\section*{Positron escape from negative Mg acceptors in compensated GaN}

\subsection*{Model and conventions}

Donors in compensated GaN supply electrons to the Mg acceptors. Premise: each acceptor considered here is filled and carries charge $-e$, so it attracts a positron. Let $N$ be the density of these negative acceptors.

\begin{itemize}
\item Energy zero: bottom of the positron band.
\item Free positron: $\varepsilon_q=\tfrac{1}{2}\hbar^2q^2/m$, with isotropic effective mass $m$.
\item Trapped positron: one bound orbital per acceptor, at energy $-E_b$, with $E_b>0$.
\item Spin: the free and the trapped positron have the same number $s$ of spin states, namely two.
\item Occupation: one positron in the crystal at a time.
\item Temperature: $T$, with $\beta=1/k_BT$.
\end{itemize}

Two rates are defined per positron. The trapping rate $\kappa$ is the probability per unit time that a free positron is captured by any of the acceptors. The escape rate $d$ is the probability per unit time that a trapped positron returns to the band. The capture coefficient $C$, a volume per time, is defined by $\kappa=CN$.

With the thermal wavelength
\begin{equation}
\lambda=\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{1/2},
\label{lambda}
\end{equation}
the claim is
\begin{equation}
\frac{d}{\kappa}=\frac{1}{N\lambda^3}\,e^{-\beta E_b}
=\frac1N\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}e^{-E_b/k_BT}.
\label{claim}
\end{equation}

\subsection*{Route A: populations in equilibrium}

Take an ensemble of crystals of volume $V$, each with one positron and $NV$ acceptors. Annihilation is switched off in this ensemble, so that it can reach equilibrium. Let $P_f$ and $P_t$ be the probabilities that the positron is free or trapped.

\textbf{Step 1: rate balance.} The trapped share obeys
\begin{equation}
\frac{dP_t}{dt}=\kappa P_f-d\,P_t .
\label{master}
\end{equation}
In equilibrium the left side vanishes, hence
\begin{equation}
\frac{d}{\kappa}=\frac{P_f}{P_t}.
\label{balance}
\end{equation}

\textbf{Step 2: weight of the free states.} In a periodic box with edges much longer than $\lambda$, the sum over wave vectors becomes an integral:
\begin{equation}
Z_f=sV\int\frac{d^3q}{(2\pi)^3}\,e^{-\beta\varepsilon_q}.
\label{zfint}
\end{equation}
The integral factorises into three Gaussians. Each one gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{dq_x}{2\pi}\,e^{-\tfrac{1}{2}\beta\hbar^2q_x^2/m}
=\frac{1}{2\pi}\left(\frac{2\pi m}{\beta\hbar^2}\right)^{1/2}
=\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{1/2}=\frac1\lambda .
\label{gauss}
\end{equation}
Therefore $Z_f=sV/\lambda^3$.

\textbf{Step 3: weight of the trapped states.} There are $NV$ acceptors with $s$ spin states each, all at energy $-E_b$:
\begin{equation}
Z_t=sNV\,e^{\beta E_b}.
\label{zt}
\end{equation}

\textbf{Step 4: ratio.} Canonical probabilities are proportional to these weights, so
\begin{equation}
\frac{d}{\kappa}=\frac{P_f}{P_t}=\frac{Z_f}{Z_t}
=\frac{sV/\lambda^3}{sNV\,e^{\beta E_b}}
=\frac{1}{N\lambda^3}\,e^{-\beta E_b}.
\label{resultA}
\end{equation}
The volume and the spin factor cancel. No capture coefficient was needed.

\subsection*{Route B: transition rates, state by state}

This route computes both rates from the coupling to a heat bath. It uses no equilibrium population of trapped positrons.

\textbf{Step 1: golden rule.} The Hamiltonian is $H_p+H_B+W$: positron, bath, and a Hermitian, spin-conserving coupling $W$. The bath has states $|\alpha\rangle$ with energies $E_\alpha$ and thermal weights $p_\alpha=e^{-\beta E_\alpha}/Z_B$. For one acceptor with bound orbital $|b\rangle$, capture from the free state $|q\rangle$ has the rate
\begin{equation}
w_c(q)=\frac{2\pi}{\hbar}\sum_{\alpha,\alpha'}p_\alpha
\left|\langle b,\alpha'|W|q,\alpha\rangle\right|^2
\delta(\varepsilon_q+E_b+E_\alpha-E_{\alpha'}).
\label{wc}
\end{equation}
Escape into $|q\rangle$ runs over the same pairs of bath states in reverse:
\begin{equation}
w_e(q)=\frac{2\pi}{\hbar}\sum_{\alpha,\alpha'}p_{\alpha'}
\left|\langle q,\alpha|W|b,\alpha'\rangle\right|^2
\delta(\varepsilon_q+E_b+E_\alpha-E_{\alpha'}).
\label{we}
\end{equation}

\textbf{Step 2: relation between the two.} Hermiticity of $W$ makes the squared matrix elements equal. The delta function sets $E_{\alpha'}=E_\alpha+\varepsilon_q+E_b$, which gives $p_{\alpha'}=p_\alpha e^{-\beta(\varepsilon_q+E_b)}$. Term by term,
\begin{equation}
w_e(q)=w_c(q)\,e^{-\beta(\varepsilon_q+E_b)}.
\label{micro}
\end{equation}
Exchange of one phonon is an instance. Capture emits the phonon with weight $\bar n+1$, and escape absorbs it with weight $\bar n$. For the Bose occupation $\bar n=(e^{\beta\hbar\omega}-1)^{-1}$ the ratio is $\bar n/(\bar n+1)=e^{-\beta\hbar\omega}$, with $\hbar\omega=\varepsilon_q+E_b$.

\textbf{Step 3: trapping rate.} Free states are normalised in $V$, so $w_c$ scales as $1/V$. The product $c(q)=Vw_c(q)$ is then independent of $V$. Thermalised free positrons have the Maxwell distribution
\begin{equation}
f(q)=\frac{\lambda^3}{(2\pi)^3}\,e^{-\beta\varepsilon_q},
\qquad \int d^3q\,f(q)=1 .
\label{maxwell}
\end{equation}
The $NV$ acceptors capture independently:
\begin{equation}
\kappa=NV\int d^3q\,f(q)\,w_c(q)=N\int d^3q\,f(q)\,c(q)=NC .
\label{kappa}
\end{equation}

\textbf{Step 4: escape rate.} A trapped positron can leave into any free state. Summing equation (\ref{micro}) over these states gives
\begin{equation}
d=V\int\frac{d^3q}{(2\pi)^3}\,w_e(q)
=e^{-\beta E_b}\int\frac{d^3q}{(2\pi)^3}\,e^{-\beta\varepsilon_q}c(q)
=\frac{e^{-\beta E_b}}{\lambda^3}\int d^3q\,f(q)\,c(q).
\label{d}
\end{equation}
The last integral is $C$, so
\begin{equation}
d=\frac{C}{\lambda^3}\,e^{-\beta E_b},
\qquad
\frac{d}{\kappa}=\frac{1}{N\lambda^3}\,e^{-\beta E_b}.
\label{resultB}
\end{equation}
The capture coefficient cancels whatever the form of $c(q)$, provided that $C$ is finite and nonzero. At fixed $C$ the escape rate does not depend on $N$. The factor $1/N$ in the ratio comes from $\kappa$.

\subsection*{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The band is parabolic and isotropic, and its states are counted as in a crystal without traps.
\item The acceptors are identical and independent, with one bound orbital each.
\item Free and trapped positrons have the same spin multiplicity.
\item The bath has the same Hamiltonian for a free and for a trapped positron. The Boltzmann factor then contains the energy $E_b$ and no change in bath free energy.
\end{itemize}

\textbf{Route A.}
\begin{itemize}
\item The positron is either free or on one of these acceptors, so stationarity of equation (\ref{master}) gives equation (\ref{balance}).
\item The canonical distribution holds, with the coupling energy left out of the state energies.
\item The rates $\kappa$ and $d$ of the equilibrium ensemble are carried over to the crystal with annihilation.
\end{itemize}
The mechanism of capture and the order of perturbation theory do not enter.

\textbf{Route B.}
\begin{itemize}
\item The coupling is treated to first order by the golden rule, with a bath spectrum dense enough for the delta functions.
\item The bath is thermal at $T$ before each transition.
\item Free positrons keep the Maxwell distribution while capture and annihilation remove them.
\end{itemize}
Equilibrium between free and trapped positrons does not enter.

\textbf{Where nondegeneracy enters.} Let the bound level have $g$ orbitals. In route A, $Z_t$ gains a factor $g$. In route B, $C$ becomes a sum over $g$ capture channels, while $d$ is the mean over $g$ equally occupied orbitals. Both routes then give the ratio of equation (\ref{claim}) divided by $g$.

\subsection*{Consequences and a numerical model}

\textbf{Slope.} For $m$ and $E_b$ independent of temperature, $\ln(d/\kappa)$ depends on $\beta$ through $-\tfrac32\ln\beta-\beta E_b$. Hence
\begin{equation}
-\frac{\partial\ln(d/\kappa)}{\partial\beta}=E_b+\tfrac32k_BT .
\label{slope}
\end{equation}
The local slope of an Arrhenius plot exceeds $E_b$ by $\tfrac32k_BT$. Dividing the ratio by $T^{3/2}$ before plotting removes this excess.

\textbf{Crossover.} The slope is positive, so $d/\kappa$ rises steadily with $T$, from zero without bound. It equals one at a single temperature $T_x$. Put $x=E_b/k_BT_x$ and $b=mE_b/(2\pi\hbar^2N^{2/3})$. The condition $(b/x)^{3/2}e^{-x}=1$ becomes $x\,e^{2x/3}=b$. With the Lambert function $W_0$, defined by $W_0(y)e^{W_0(y)}=y$ for $y>0$,
\begin{equation}
x=\tfrac32W_0\!\left(\tfrac23b\right),
\qquad T_x=\frac{E_b}{k_Bx}.
\label{cross}
\end{equation}

\textbf{Numbers.} The model crystal has $N=$ 0.001 nm$^{-3}$, an assumed effective mass of 1 free-electron masses and an assumed binding energy of 60 meV. The results belong to this model.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\lambda$ (nm) & $d/\kappa$ & slope (meV)\\
\hline
150 & 6.09 & 0.0428 & 79.4\\
300 & 4.30 & 1.23 & 98.8
\end{tabular}
\end{center}

The crossover lies at $T_x=$ 284 K. At the lower temperature of the table, escape is slower than a tenth of the trapping rate. At the higher one, it is faster than trapping. In the ensemble without annihilation the trapped share is $P_t=1/(1+d/\kappa)$, which falls from 0.959 to 0.448 between the two temperatures.

The plot below shows $d/\kappa$ against temperature for the model density and for densities ten times lower and higher, with the binding energy held at 60 meV and the effective mass at 1 free-electron masses. Each curve rises with $T$ and crosses $d/\kappa=1$ once. A higher acceptor density lowers the ratio by the same factor at every temperature and so moves the crossover to a higher temperature.

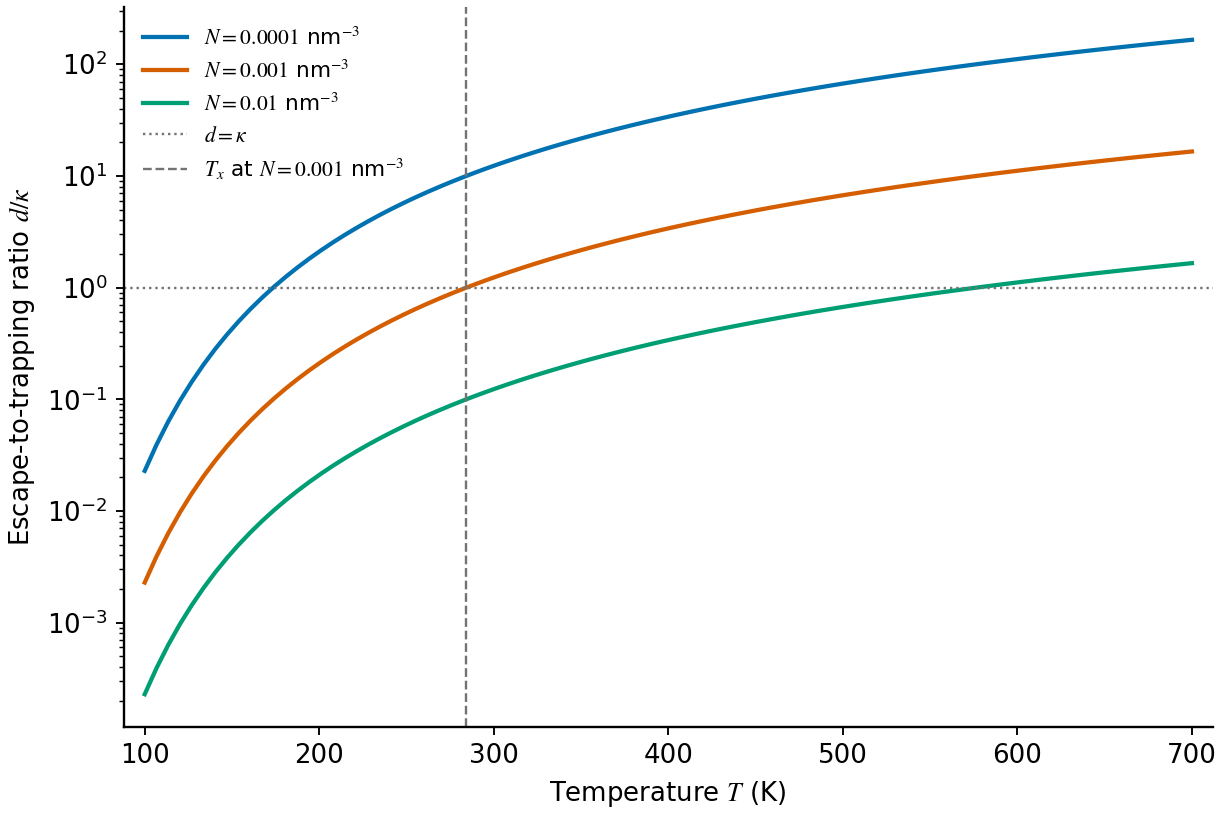

